# Apparent activation energy of resist development with two serial steps

## Problem

A resist film dissolves in two consecutive steps: developer is transported to the film surface, and it reacts there.

- **(a)** Derive the steady development rate $R$.
- **(b)** Derive its apparent activation energy at fixed developer concentration and conversion.
- **(c)** Find how this energy depends on conversion, and give a criterion for reaction-limited development.
- **(d)** Find its temperature dependence and the value obtained from rates at two temperatures.
- **(e)** Find the effect of temperature on the ratio of the exposed to the unexposed rate.
- **(f)** Evaluate the results for the dark erosion of an unexposed model novolac film.

## Premises and conventions

1. The film is planar. Its conversion $x$, with $0<x\le 1$, is the fraction of dissolution-inhibitor sites that no longer inhibit. It is uniform, is set before development and does not depend on the development temperature $T$.
2. The bulk developer concentration $D$ is fixed. The molar flux to the surface is $J_D=h\,(D-D_s)$, where $D_s$ is the concentration at the surface and $h$ is a mass-transfer coefficient independent of $x$.
3. The surface reaction is irreversible and of first order in $D_s$. It consumes developer at the rate $J_R=\kappa x^nD_s$ per unit area. The coefficient $\kappa$ is independent of $x$, and the exponent $n>0$ is a constant.
4. The state is steady, so no developer accumulates at the surface. Each mole consumed removes a constant film volume $\Omega$, and there is no other route of film loss.
5. The coefficients $k_D=\Omega h$ and $k_R=\Omega\kappa$ obey Arrhenius laws with constant prefactors and constant activation energies:

$$k_D=A_De^{-\beta E_D},\qquad k_R=A_Re^{-\beta E_R},\qquad \beta=\frac{1}{k_BT}. \tag{1}$$

Energies are per particle, and $k_B$ is Boltzmann's constant. The rate $R$ is the thickness removed per unit time, counted positive, so $k_DD$ and $k_RD$ are velocities. Logarithms of dimensional quantities refer to fixed units, which drop out on differentiation. We write $\Delta E=E_R-E_D$, which may have either sign. The results hold within premises 1–5.

## Solution

### (a) The development rate

By premise 4 the two fluxes are equal, and the surface recedes at $R=\Omega J_D=\Omega J_R$. Premises 2 and 3 then give

$$R=k_D(D-D_s)=k_Rx^nD_s .$$

Collecting the terms in $D_s$ gives $k_DD=(k_D+k_Rx^n)D_s$, so that

$$D_s=\frac{k_D}{k_D+k_Rx^n}\,D. \tag{2}$$

We insert this into $R=k_Rx^nD_s$ and divide numerator and denominator by $k_Dk_Rx^n$:

$$\boxed{R=\frac{k_Dk_Rx^nD}{k_D+k_Rx^n}=\frac{D}{\dfrac{1}{k_D}+\dfrac{1}{k_Rx^n}}} \tag{3}$$

Define the transport resistance $\rho_D=1/k_D$ and the reaction resistance $\rho_R=1/(k_Rx^n)$. Equation (3) then reads $R=D/(\rho_D+\rho_R)$: the resistances of the two steps add.

### (b) The apparent activation energy

The apparent activation energy is defined as the negative local slope of $\ln R$ against $\beta$:

$$E_{\rm app}=-\left(\frac{\partial\ln R}{\partial\beta}\right)_{D,x}=k_BT^2\left(\frac{\partial\ln R}{\partial T}\right)_{D,x}. \tag{4}$$

The second form follows from $d\beta/dT=-1/(k_BT^2)$.

Since $x$ and $n$ do not depend on temperature, Eq. (1) makes $\rho_D$ proportional to $e^{\beta E_D}$ and $\rho_R$ proportional to $e^{\beta E_R}$. Hence

$$\frac{\partial\rho_D}{\partial\beta}=E_D\rho_D,\qquad \frac{\partial\rho_R}{\partial\beta}=E_R\rho_R .$$

In $\ln R=\ln D-\ln(\rho_D+\rho_R)$ the first term is constant by premise 2. The chain rule applied to the second term gives

$$E_{\rm app}=\frac{E_D\rho_D+E_R\rho_R}{\rho_D+\rho_R}. \tag{5}$$

Each activation energy is thus weighted by the share of its step in the total resistance, and the step with the larger resistance has the larger weight. Multiplying numerator and denominator by $k_Dk_Rx^n$ turns $\rho_D$ into $k_Rx^n$ and $\rho_R$ into $k_D$:

$$\boxed{E_{\rm app}=\frac{E_D\,k_Rx^n+E_R\,k_D}{k_D+k_Rx^n}} \tag{6}$$

### (c) Dependence on conversion

Introduce the resistance ratio $q$ and the transport share $w$:

$$q=\frac{\rho_D}{\rho_R}=\frac{k_Rx^n}{k_D},\qquad w=\frac{\rho_D}{\rho_D+\rho_R}=\frac{q}{1+q}. \tag{7}$$

Equations (2), (3) and (6) become

$$D_s=(1-w)D,\qquad R=(1-w)\,k_Rx^nD,\qquad E_{\rm app}=E_R-w\,\Delta E. \tag{8}$$

The share $w$ is therefore also the fractional depletion of developer at the surface. Because $0<w<1$, the apparent energy lies between $E_R$ and $E_D$. If the two are equal, it takes their common value at every conversion.

**Direction of the shift.** From Eq. (7),

$$\frac{dw}{d\ln q}=\frac{q}{(1+q)^2}=w(1-w). \tag{9}$$

At fixed temperature $\partial\ln q/\partial x=n/x$, and so

$$\left(\frac{\partial E_{\rm app}}{\partial x}\right)_T=-\frac{n\,\Delta E}{x}\,w(1-w). \tag{10}$$

For $\Delta E\ne0$ this derivative keeps one sign. With rising conversion, $E_{\rm app}$ moves monotonically away from $E_R$ and towards $E_D$.

**Low conversion.** As $x\to0$, both $q$ and $w$ tend to zero, and $E_{\rm app}\to E_R$. The rate itself tends to zero in this limit. A film that erodes without exposure must therefore be assigned a residual conversion $x_0>0$ in this model.

**High conversion.** As $q\to\infty$, $w\to1$ and $E_{\rm app}\to E_D$. However, $x\le1$ restricts $q$ to at most $k_R/k_D$. At full conversion Eq. (6) gives

$$E_{\rm app}(1)-E_D=\frac{k_D}{k_D+k_R}\,\Delta E. \tag{11}$$

The remaining gap is a small fraction of $\Delta E$ under the condition $k_R\gg k_D$. The shift from $E_R$ at low conversion to $E_D$ at high conversion requires this condition.

**Crossover.** The two resistances are equal at $q=1$, that is, at

$$x_c=\left(\frac{k_D}{k_R}\right)^{1/n},\qquad E_{\rm app}(x_c)=\frac{E_D+E_R}{2}. \tag{12}$$

This point lies in the allowed range of conversion if $k_R\ge k_D$.

**Criterion.** We call development reaction-limited within a tolerance $\varepsilon$, where $0<\varepsilon<1$, when $w\le\varepsilon$. This is equivalent to $q\le\varepsilon/(1-\varepsilon)$. With $q=(x/x_c)^n$ it becomes

$$x\le x_\varepsilon=x_c\left(\frac{\varepsilon}{1-\varepsilon}\right)^{1/n}. \tag{13}$$

By Eq. (8), the rate then falls short of $k_Rx^nD$ by at most the fraction $\varepsilon$, and $|E_{\rm app}-E_R|\le\varepsilon|\Delta E|$.

### (d) Dependence on temperature

Equations (1) and (7) give $\partial\ln q/\partial\beta=-\Delta E$. With Eq. (9), $\partial w/\partial\beta=-\Delta E\,w(1-w)$. Differentiating the last of Eqs. (8) then yields

$$\frac{\partial E_{\rm app}}{\partial\beta}=-\frac{\partial^2\ln R}{\partial\beta^2}=(\Delta E)^2\,w(1-w)\ge0. \tag{14}$$

The Arrhenius plot of $\ln R$ against $\beta$ is therefore concave. For either sign of a nonzero $\Delta E$, the apparent energy decreases on heating. The product $w(1-w)$ peaks at $w=1/2$, so the slope changes fastest with $\beta$ at the crossover.

Now let $R_1$ and $R_2$ be the rates at temperatures $T_1<T_2$, at the same $D$ and $x$. Integrating Eq. (4) shows that the two-point activation energy is the mean of $E_{\rm app}$ over the interval of $\beta$:

$$E_{12}\equiv\frac{\ln(R_2/R_1)}{\beta_1-\beta_2}=\frac{1}{\beta_1-\beta_2}\int_{\beta_2}^{\beta_1}E_{\rm app}\,d\beta. \tag{15}$$

Since $R=k_Rx^nD/(1+q)$, the logarithm equals $E_R(\beta_1-\beta_2)-\ln[(1+q_2)/(1+q_1)]$, where $q_1$ and $q_2$ are the resistance ratios at the two temperatures. Thus

$$E_{12}=E_R-\frac{1}{\beta_1-\beta_2}\ln\frac{1+q_2}{1+q_1}. \tag{16}$$

The mean of a monotonic function lies between its end values, so Eq. (14) implies $E_{\rm app}(T_2)\le E_{12}\le E_{\rm app}(T_1)$.

### (e) Ratio of exposed to unexposed rate

Define the selectivity $S=R(1)/R(x_0)$, comparing a fully converted film with an unexposed film of residual conversion $x_0<1$. We apply Eq. (4) to each rate and use Eq. (8):

$$\frac{\partial\ln S}{\partial T}=\frac{E_{\rm app}(1)-E_{\rm app}(x_0)}{k_BT^2}=-\frac{\Delta E\,[w(1)-w(x_0)]}{k_BT^2}. \tag{17}$$

The bracket is positive because $w$ increases with $x$. Heating therefore lowers the selectivity if $E_R>E_D$ and raises it if $E_R<E_D$.

### (f) Numerical illustration: dark erosion of a model novolac film

Consider an unexposed novolac film of thickness 1000 nm, developed for a time $t$ = 60 s at $T_1$ = 295 K or at $T_2$ = 305 K. We choose the tolerance $\varepsilon$ = 0.01. All parameters in the following table are assumed, so the results describe this model film.

| Assumed parameter | Value |
|---|---|
| Transport velocity $k_DD$ at $T_1$ | 100 nm/s |
| Reaction velocity $k_RD$ at $T_1$ | 2000 nm/s |
| Exponent $n$ | 4 |
| Residual conversion $x_0$ | 0.1 |
| Transport activation energy $E_D$ | 0.2 eV |
| Reaction activation energy $E_R$ | 0.6 eV |

**Regime.** At $T_1$, Eqs. (12) and (13) give $x_c$ = 0.473 and $x_\varepsilon$ = 0.150. Since $x_0<x_\varepsilon$, the dark erosion is reaction-limited within the chosen tolerance.

**Rates and energies.** Equations (3), (6) and (7) give the following values at $T_1$.

| State | $x$ | $w$ | $R$ (nm/s) | $E_{\rm app}$ (eV) |
|---|---|---|---|---|
| Unexposed | 0.1 | 0.00200 | 0.200 | 0.5992 |
| Crossover | 0.473 | 0.500 | 50 | 0.4000 |
| Fully converted | 1 | 0.952 | 95.2 | 0.2190 |

The apparent energy of the unexposed film lies 0.798 meV below $E_R$. That of the fully converted film remains 19.0 meV above $E_D$, in agreement with Eq. (11).

The plot below shows $E_{\rm app}$ from Eq. (6) against conversion at $T_1$ = 295 K and $T_2$ = 305 K, with the assumed parameters held fixed. At $T_1$ it stays close to $E_R$ up to $x_\varepsilon$ = 0.150, passes the mean of the two energies at $x_c$ = 0.473 and approaches $E_D$ towards full conversion. The curve for $T_2$ lies lower, because heating speeds up the reaction more than the transport and so moves the crossover to a smaller conversion.

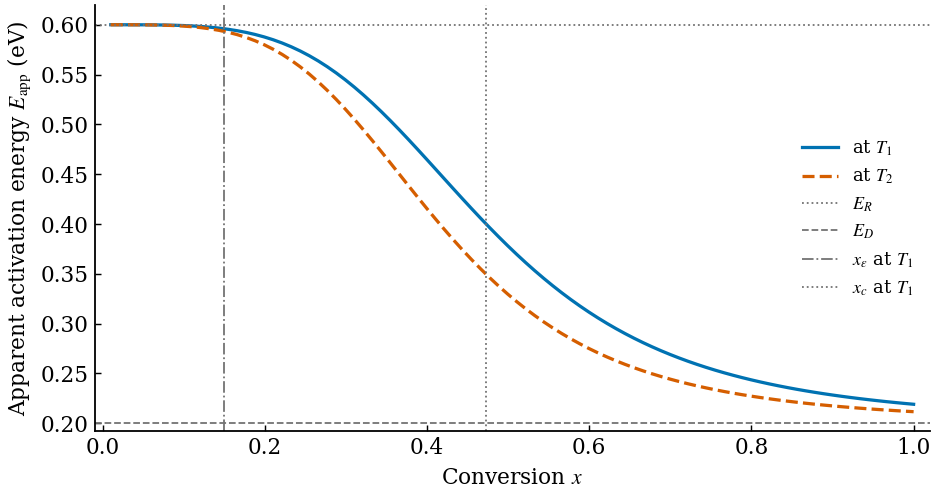

**Thickness lost.** The conversion is uniform, so the rate is constant in time and the dark loss is $Rt$. At $T_1$ it is 12.0 nm. At $T_2$, Eq. (1) raises $k_DD$ to 129 nm/s and $k_RD$ to 4340 nm/s. The transport share of the unexposed film becomes 0.00334, still below $\varepsilon$. The dark rate is then 0.432 nm/s and the loss is 25.9 nm. Both losses are smaller than the film thickness.

**Two-point energy.** Inserting the two dark rates into Eq. (15) gives $E_{12}$ = 0.5990 eV. As part (d) requires, this lies between $E_{\rm app}(T_2)$ = 0.5987 eV and $E_{\rm app}(T_1)$ = 0.5992 eV. The dark losses at the two temperatures thus return the activation energy of the surface reaction with a deficit of 1.04 meV.

**Selectivity.** Heating from $T_1$ to $T_2$ multiplies the dark rate by 2.17 and the rate of the fully converted film by 1.32. The selectivity of the model film therefore falls from 477 to 291, in the direction that Eq. (17) gives for $E_R>E_D$.